# Carbon from the SiO–CO loop in Czochralski growth: margin comments on a wrong count

## What the symbols assume

**Beside the three fractions.** In a model furnace, the inner wall of the silica crucible releases oxygen into the silicon melt at the rate $J$. All rates count atoms or molecules per unit time.

- A fraction $e$ of the oxygen entering the melt evaporates as SiO. The rest goes into the crystal.
- A fraction $a$ of that SiO reacts with graphite by $\mathrm{SiO+2C\to SiC+CO}$. The rest is swept out or deposited and does not return.
- A fraction $b$ of the resulting CO dissolves in the melt. The rest leaves in the exhaust.

We take the oxygen content of the melt and the composition of the gas to be steady. The fractions are independent of the rates and of where an oxygen atom came from, and their product $g=eab$ is less than 1. The purge gas brings no carbon or oxygen, and dissolved carbon does not evaporate. We want $\Phi$, the rate at which carbon enters the melt.

**Beside "2C".** The reaction consumes two carbon atoms, but one stays behind in SiC. The other travels with the oxygen atom, so each dissolving CO molecule delivers one carbon atom and one oxygen atom. No factor of 2 enters $g$.

**Beside "SiC-coated".** The graphite facing the gas is coated, which the model represents by a small $a$. The seat of the support, where the crucible rests, is taken to be bare graphite. There the contact reaction is taken to be

$$\mathrm{SiO_2+3C\to SiC+2CO}.$$

It releases CO at a rate $G$ that is independent of $a$. A fraction $b_s$ of this CO dissolves in the melt. It has its own symbol because this gas starts from a different place.

## The wrong attempt

**Beside the next four lines: this derivation is wrong for the furnace just described.** Let $Q$ be the total rate at which oxygen enters the melt. It consists of the wall supply and one atom for each dissolving CO molecule:

$$Q=J+\Phi. \tag{W1}$$

SiO evaporates at the rate $eQ$, so the attempt puts the furnace's total CO production at

$$P=aeQ. \tag{W2}$$

A fraction $b$ dissolves:

$$\Phi=bP=gQ. \tag{W3}$$

Eliminating $Q$ gives the wrong answer, labelled with the subscript w:

$$\Phi_{\mathrm w}=\frac{g}{1-g}\,J. \tag{W4}$$

It predicts that the carbon input can be made as small as desired by improving the coating.

## The symptom

**Beside the limit $a\to0$.** With a perfect coating, (W4) gives no carbon at all. Yet the contact reaction needs no SiO from the gas. It goes on producing CO, of which $b_sG$ dissolves per unit time. A formula that returns zero while this source runs has lost a term.

**Beside the oxygen audit.** Add the three exits for oxygen in the attempt, namely the crystal, unreacted SiO and exhaust CO:

$$(1-e)Q+(1-a)eQ+(1-b)aeQ=(1-g)Q=J.$$

The crucible, however, loses oxygen at the rate $J+G$: $J$ from its inner wall and $G$ from its outer wall, one atom per CO molecule. The amount $G$ has no exit. An audit against $J$ alone would pass, because it would repeat the omission. The check has to start from the whole loss of silica.

## The faulty line

**Beside (W2).** The quantity $aeQ$ is the CO made from evaporated SiO, and (W2) mistakes it for all the CO. The total is

$$P=aeQ+G.$$

Line (W1) stands, since a dissolving molecule brings its oxygen atom whatever its origin. Line (W3) inherits the omission, and its repair must weight each CO stream with its own dissolving fraction.

## The mended derivation

**Beside the balances.** Write $S=b_sG$ for the contact CO that dissolves. Then

$$Q=J+\Phi,\qquad \Phi=gQ+S. \tag{1}$$

Substituting the second equation into the first gives $(1-g)Q=J+S$, and therefore

$$Q=\frac{J+S}{1-g},\qquad \boxed{\Phi=\frac{gJ+S}{1-g}}. \tag{2}$$

**Beside the factor $g/(1-g)$.** Follow one oxygen atom newly supplied to the melt. With probability $g$ it evaporates, becomes CO and returns with a carbon atom. It is then back at its starting point, so the probability of completing at least $n$ circuits is $g^n$. Each circuit adds one carbon atom, and the mean number brought in is

$$\sum_{n=1}^{\infty}g^n=\frac{g}{1-g}=\frac{eab}{1-eab}. \tag{3}$$

This yield per externally supplied oxygen atom survives the repair. Rearranging (2) shows where it belongs:

$$\Phi=S+\frac{g}{1-g}\,(J+S). \tag{4}$$

Contact CO thus counts twice. Its carbon enters directly, giving the first term. Its oxygen is a new external supply to the loop, raising $J$ to $J+S$. Adding $S$ to (W4) would still miss $gS/(1-g)$.

**Beside the two checks, repeated.** The exhaust now carries the further amount $(1-b_s)G$, so the oxygen exits sum to

$$(1-g)Q+(1-b_s)G=J+S+G-S=J+G,$$

and the audit closes. As $a\to0$, (2) tends to $S$. Moreover,

$$\frac{\partial\Phi}{\partial a}=\frac{eb\,(J+S)}{(1-g)^2}>0,$$

so $S$ is a floor below which no reduction of $a$ can take the carbon input.

## The size of the error

**Beside the ratio.** Dividing (2) by (W4) cancels the factor $1-g$:

$$\frac{\Phi}{\Phi_{\mathrm w}}=1+\frac{S}{gJ}=1+\frac{a_*}{a},\qquad a_*=\frac{b_sG}{ebJ}. \tag{5}$$

The attempt misses the share $a_*/(a+a_*)$ of the carbon. This is one half at $a=a_*$ and approaches the whole as $a\to0$. A better coating therefore makes the relative error worse.

**Beside the numbers.** Assume the following round parameters; the results belong to this model furnace.

- Sources: $J$ = 5.0 × 10¹⁹ s⁻¹ and $G$ = 2.0 × 10¹⁸ s⁻¹.
- Fractions: $e$ = 0.99, $b$ = 0.01 and $b_s$ = 0.002.
- Coated graphite: $a$ = 0.001.

Then $g$ = 9.90 × 10⁻⁶, $S$ = 4.00 × 10¹⁵ s⁻¹ and $a_*$ = 0.00808. The table compares the coated case with three other assumed values of $a$, the largest of which stands for uncoated graphite.

| $a$ | Wrong $\Phi_{\mathrm w}$ (s⁻¹) | Mended $\Phi$ (s⁻¹) | $\Phi/\Phi_{\mathrm w}$ | Carbon missed (%) |
|---|---|---|---|---|
| 0.1 (uncoated) | 4.95 × 10¹⁶ | 5.36 × 10¹⁶ | 1.08 | 7.48 |
| 0.01 | 4.95 × 10¹⁵ | 8.95 × 10¹⁵ | 1.81 | 44.7 |
| 0.001 (coated) | 4.95 × 10¹⁴ | 4.50 × 10¹⁵ | 9.08 | 89.0 |
| 0.0001 | 4.95 × 10¹³ | 4.05 × 10¹⁵ | 81.8 | 98.8 |

In the coated case the attempt is too low by a factor of 9.08, although the forgotten reaction accounts for just 3.85 % of the oxygen lost by the crucible. The weights in (2) explain this: $J$ enters with $g$, while $G$ enters with $b_s$, which is 202 times larger.

The plot below shows $\Phi$ and $\Phi_{\mathrm w}$ against $a$ on logarithmic axes, with $J$, $G$, $e$, $b$ and $b_s$ held at the assumed values. The curves nearly coincide for $a\gg a_*$, but at $a_*$ = 0.00808 the attempt already misses half the carbon. As the coating improves further, $\Phi_{\mathrm w}$ keeps falling in proportion to $a$, while $\Phi$ levels off at the floor $S$ = 4.00 × 10¹⁵ s⁻¹ set by the contact reaction.

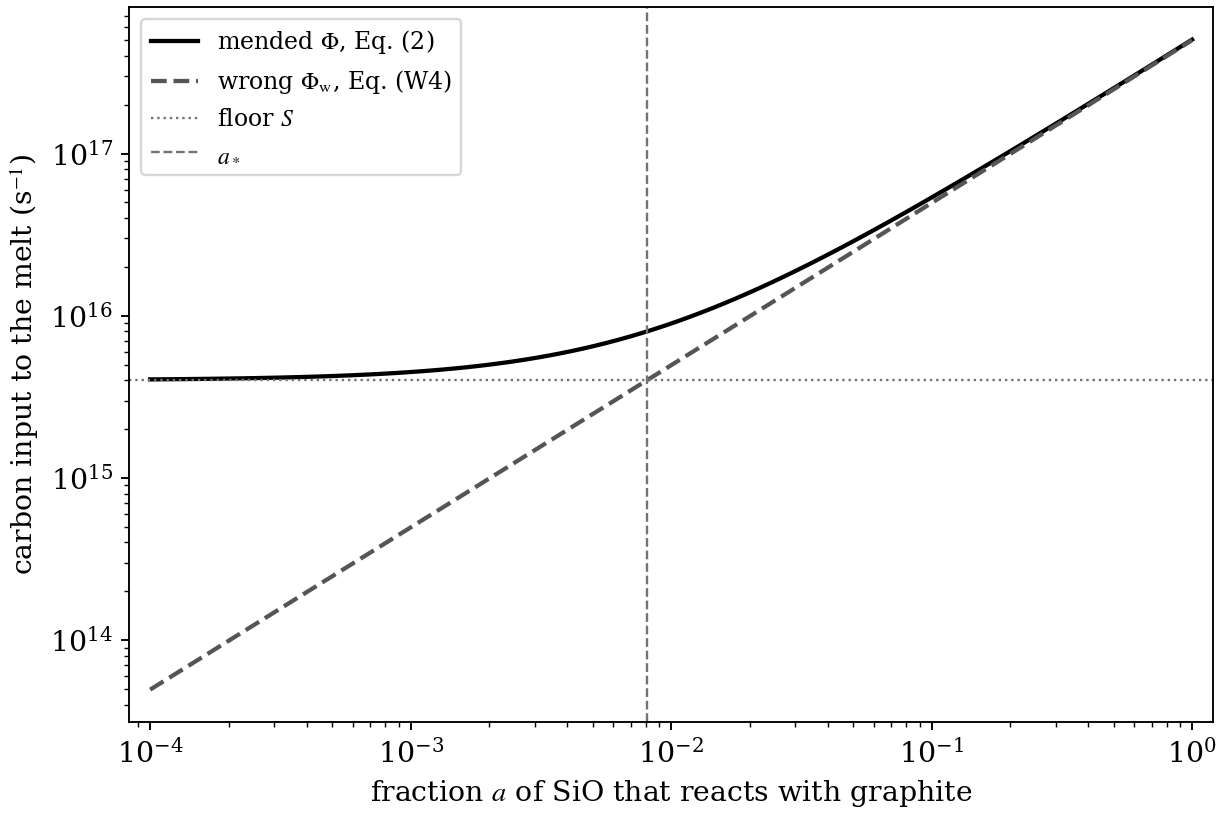

**Beside the benefit of coating.** Going from the uncoated to the coated row, (W4) promises a reduction of the carbon input by a factor of 100. Equation (2) gives a factor of 11.9, and a perfect coating would give 13.4.

**Beside a fitted value of $a$.** Suppose the true $\Phi$ is known and (W4) is solved for $a$. The result is the apparent value

$$a_{\mathrm{app}}=\frac{\Phi}{eb\,(J+\Phi)}=(a+a_*)\,\frac{J}{J+S}. \tag{6}$$

For the coated case this is 0.00908, against the actual 0.001. The fit charges the coating with carbon that was released at the seat of the crucible.